Dear colleague,

Along a methanation bed the steam pressure rises, and oxygen from the steam blocks sites. This letter derives which oxygen binding gives the smallest bed, first when the catalyst may change along the flow and then when one catalyst fills the whole bed. In the first case the oxygen coverage equals the slope α of the barrier relation at every point. In the second case its average over the bed volume equals α.

1. PREMISES

Gas. The reaction is CO + 3 H₂ → CH₄ + H₂O, treated as irreversible. The bed is in steady plug flow at uniform temperature T and total pressure P, the gas is ideal, and the gas at the catalyst has the local bulk composition. The feed holds 3 H₂ and w H₂O per CO, with w > 0. X is the fraction of CO converted, and it runs from 0 to the exit value Xₑ < 1.

Surface. A site is a group of metal atoms that one adsorbed oxygen, O*, blocks as a whole. In the rate-limiting step a CO molecule from the gas reacts on one free site (*). The later steps are fast, and the coverages of all species other than O* are set to zero. Oxygen is in equilibrium with the gas through

H₂O + * ⇌ O* + H₂, with reaction energy ΔE per molecule.

A more negative ΔE means stronger oxygen binding.

Catalysts. They differ in ΔE, which can be chosen freely, and share the same site density, rate prefactor and entropy change ΔS of the oxygen equilibrium. The barrier of the rate-limiting step follows a linear relation,

Eₐ = E₀ + αΔE, with 0 < α < 1.

2. THE GAS AT CONVERSION X

Per CO fed, the gas contains 1 − X of CO, 3(1 − X) of H₂, X of CH₄ and w + X of H₂O. The sum is 4 + w − 2X. Hence

p(CO) = P(1 − X)/(4 + w − 2X)
p(H₂O) = P(w + X)/(4 + w − 2X)
x ≡ p(H₂O)/p(H₂) = (w + X)/[3(1 − X)].

The derivatives are

dp(H₂O)/dX = P(4 + 3w)/(4 + w − 2X)²
dx/dX = (1 + w)/[3(1 − X)²].

Both are positive, so the steam pressure and the ratio x rise along the bed. At given T and P the gas composition depends on X alone, whatever catalyst lies upstream.

3. THE RATE AND ITS SLOPE

Write ε = ΔE/(kB·T) and K₀ = exp(ΔS/R), with ΔS per mole. With θ the fraction of sites covered by O*, the equilibrium condition is

θ/(1 − θ) = K₀ x e^(−ε), so 1 − θ = 1/(1 + K₀ x e^(−ε)).

The rate r, in moles of CO per time and bed volume, is

r = C p(CO) e^(−αε) (1 − θ).

Here C collects the site density, the prefactor and exp(−E₀/(kB·T)), none of which depends on ΔE. Taking the logarithm,

ln r = ln[C p(CO)] − αε − ln(1 + K₀ x e^(−ε)).

Differentiate at fixed X. The last term gives +K₀ x e^(−ε)/(1 + K₀ x e^(−ε)), which is θ. Therefore

∂ln r/∂ε = θ − α, or ∂ln r/∂ΔE = (θ − α)/(kB·T).   (1)

Weaker binding raises the barrier, which costs α, and frees sites, which gains θ.

4. THE BED VOLUME

Let F be the molar feed rate of CO. The balance over a slice dV is F dX = r dV, so

V = F ∫ dX/r, from X = 0 to Xₑ.   (2)

Insert the rate and define q(X) = (4 + w − 2X)/(1 − X), so that 1/p(CO) = q/P. Then

1/r = [q/(C P)] · [e^(αε) + K₀ x e^(−(1−α)ε)].   (3)

The second derivative of the last bracket with respect to ε is

α² e^(αε) + (1 − α)² K₀ x e^(−(1−α)ε) > 0.

The bracket also grows without bound for ε → +∞ and ε → −∞. So 1/r has one minimum in ε at each X.

5. THE GRADED BED

Since r > 0, X increases steadily with position, and any grading along the bed can be written as a function ε(X). The integrand of (2) at a given X contains ε at that X and no other value. Minimising it point by point therefore minimises the integral. By (1), the condition is

θ = α at every point.   (4)

Setting θ/(1 − θ) = α/(1 − α) in the equilibrium condition gives the best energy,

ΔE(X) = kB·T ln[(1 − α)K₀ x(X)/α].   (5)

As x rises along the bed, so does ΔE: the binding must become weaker downstream.

For the volume, put (5) into (3). At θ = α the second term of the bracket is α/(1 − α) times the first, so the bracket equals e^(αε)/(1 − α). With e^ε = (1 − α)K₀ x/α this becomes

b (K₀ x)^α, where b = α^(−α) (1 − α)^(−(1−α)).

Hence

V(graded) = [F b K₀^α/(C P)] ∫ q x^α dX.   (6)

6. ONE CATALYST FOR THE WHOLE BED

Now ε is the same at every X. The integrand is smooth on the finite interval, so differentiation under the integral is allowed:

dV/dε = −F ∫ (1/r)(∂ln r/∂ε) dX = −F ∫ (θ − α) dX/r.

The balance gives F dX/r = dV, and the condition dV/dε = 0 becomes

∫ (θ − α) dV = 0, so (1/V) ∫ θ dV = α.   (7)

The average is over bed volume. An average over conversion would lack the weight 1/r.

To find the energy itself, define

Q = ∫ q dX and x̄ = (1/Q) ∫ q x dX.

Integrating (3) gives

V = [F Q/(C P)] · [e^(αε) + K₀ x̄ e^(−(1−α)ε)].

This is the bracket of (3) with x replaced by x̄. Its single minimum is therefore at

ΔE(single) = kB·T ln[(1 − α)K₀ x̄/α],   (8)

and the volume there is

V(single) = [F b K₀^α/(C P)] Q x̄^α.   (9)

Because x̄ is a weighted mean of a rising x, it is reached at one point inside the bed. Upstream of that point θ < α, and by (1) stronger binding would speed up the local rate. Downstream θ > α, and weaker binding would do so.

Dividing (6) by (9),

V(graded)/V(single) = [(1/Q) ∫ q x^α dX]/x̄^α < 1.   (10)

The inequality is Jensen's: x^α is strictly concave for 0 < α < 1, and x varies along the bed.

7. A METHANATION BED IN NUMBERS

Take a model bed at T = 600 K, with w = 0.1 and exit conversion Xₑ = 0.9. The slope α = 0.7 and the entropy change ΔS = −50 J/(mol K) are assumed, so the energies below belong to the model. P, F and C are not needed, since they cancel from the results quoted.

With L = −ln(1 − Xₑ), the two integrals are elementary:

Q = 2Xₑ + (2 + w)L = 6.64
∫ q x dX = (1/3)[wL − 2Xₑ + (1 + w)(2 + w)Xₑ/(1 − Xₑ)] = 6.41.

Their quotient is x̄ = 0.966. The ratio x itself rises from 0.0333 at the inlet to 3.33 at the exit.

Graded bed. Equation (5) gives ΔE = −0.531 eV at the inlet and −0.292 eV at the exit. The oxygen binding should weaken by 0.238 eV along the flow, which holds θ at 0.7 throughout.

Single catalyst. Equation (8) gives ΔE = −0.357 eV. Its coverage follows from the equilibrium condition as

θ = αx/[αx + (1 − α)x̄],

which rises from 0.0745 at the inlet to 0.890 at the exit. It passes α where x = x̄, at X = (3x̄ − w)/(1 + 3x̄) = 0.718. The volume average of θ is 0.700, equal to α as (7) requires, while the average over conversion is 0.458.

How can the coverage vary so much along the single-catalyst bed and still average to α? The plot shows θ against the fraction of bed volume passed, for the best single catalyst and for the graded bed, with w = 0.1, Xₑ = 0.9 and α = 0.7. Near the inlet the single catalyst falls far below α over a short part of the bed, and a smaller excess over the longer remainder makes up for it, so the areas between the curve and the line on the two sides are equal.

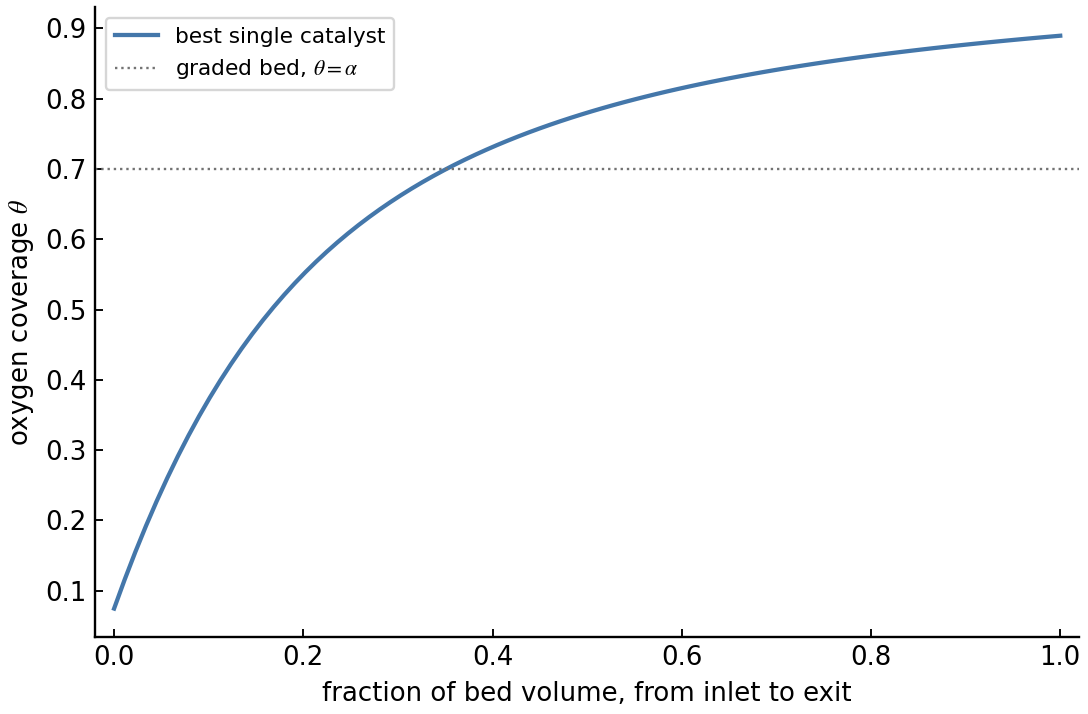

Volumes. Numerical integration in (10) gives V(graded)/V(single) = 0.911. For the same feed and exit conversion, grading the oxygen binding therefore saves 8.89 percent of the bed volume in this model.